# Choose an exponent rule for helium's shielding

**Need.** Find the magnetic shielding $\sigma$ at the helium nucleus to within 0.1 ppm of the converged nonrelativistic value, 59.937 ppm (point nucleus of infinite mass). You may use two energies, one at nuclear charge $Z=2$ and one at a larger $Z$, each rounded to 0.01 eV. Both electrons occupy the same orbital, $e^{-\zeta r}$. Since

$$\sigma=-k\,\frac{dE}{dZ},\qquad k=0.652\ \text{ppm/eV},$$

a long step $h$ in $Z$ suppresses the rounding error. Which rule for $\zeta$ permits one?

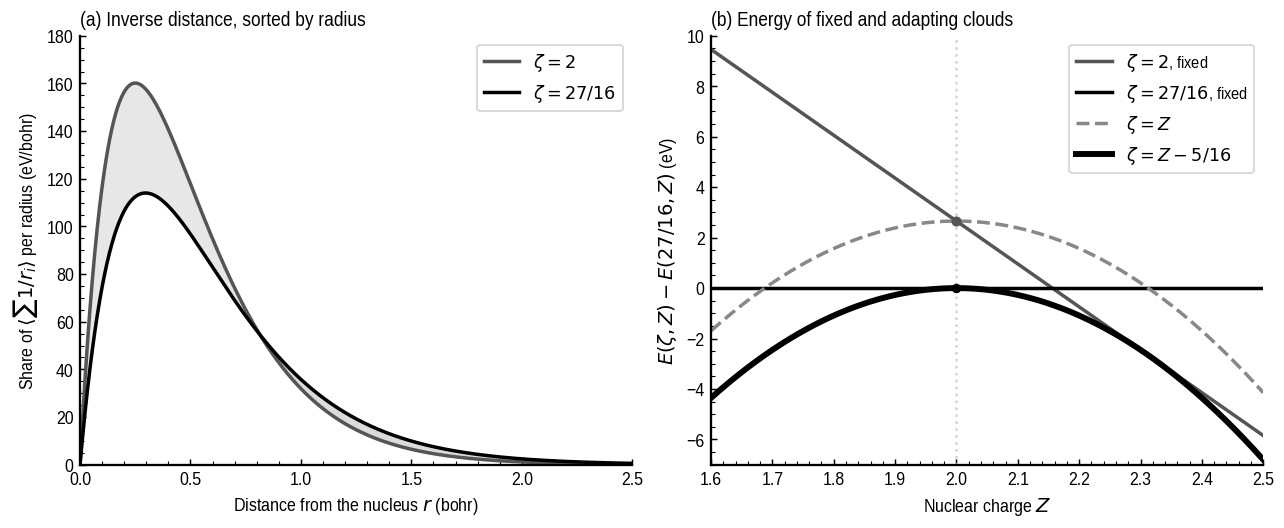

## Selection

In (b), the energy of the fixed $\zeta=27/16$ cloud is the baseline. Its slope gives 59.908 ppm, so any tilt away from horizontal is an added error.

**Fixed $\zeta=2$.** The straight grey line falls by about 17 eV per unit $Z$, which puts $\sigma$ 11 ppm too high. Panel (a) shows the source: the shaded excess near the nucleus outweighs the deficit beyond the crossing.

**Adapting clouds.** Both curves are level at $Z=2$, but a finite step follows their bend. Read the thick curve's drop at the right edge, divide by $h=0.5$ and multiply by $k$: the error is about 9 ppm. The dashed curve drops equally. Shortening the step lets rounding back in: the two error bounds, $17.75h$ and $0.0065/h$ ppm, have their smallest sum, about 0.7 ppm, near $h=0.02$.

**Fixed $\zeta=27/16$.** With the cloud frozen, $E$ is exactly linear in $Z$, so the step length costs nothing.

## Choice and margin

Optimize $\zeta$ at $Z=2$, freeze it, and take the second energy at $Z=2.5$. Rounding contributes at most $0.652\times0.01/0.5=0.013$ ppm and the model 0.029 ppm. The total, 0.042 ppm, leaves a margin of 0.058 ppm.

The contact of the thick curve with the baseline is the Hellmann–Feynman theorem in this model: at the optimum, letting the cloud respond changes the energy's curvature but leaves its slope alone.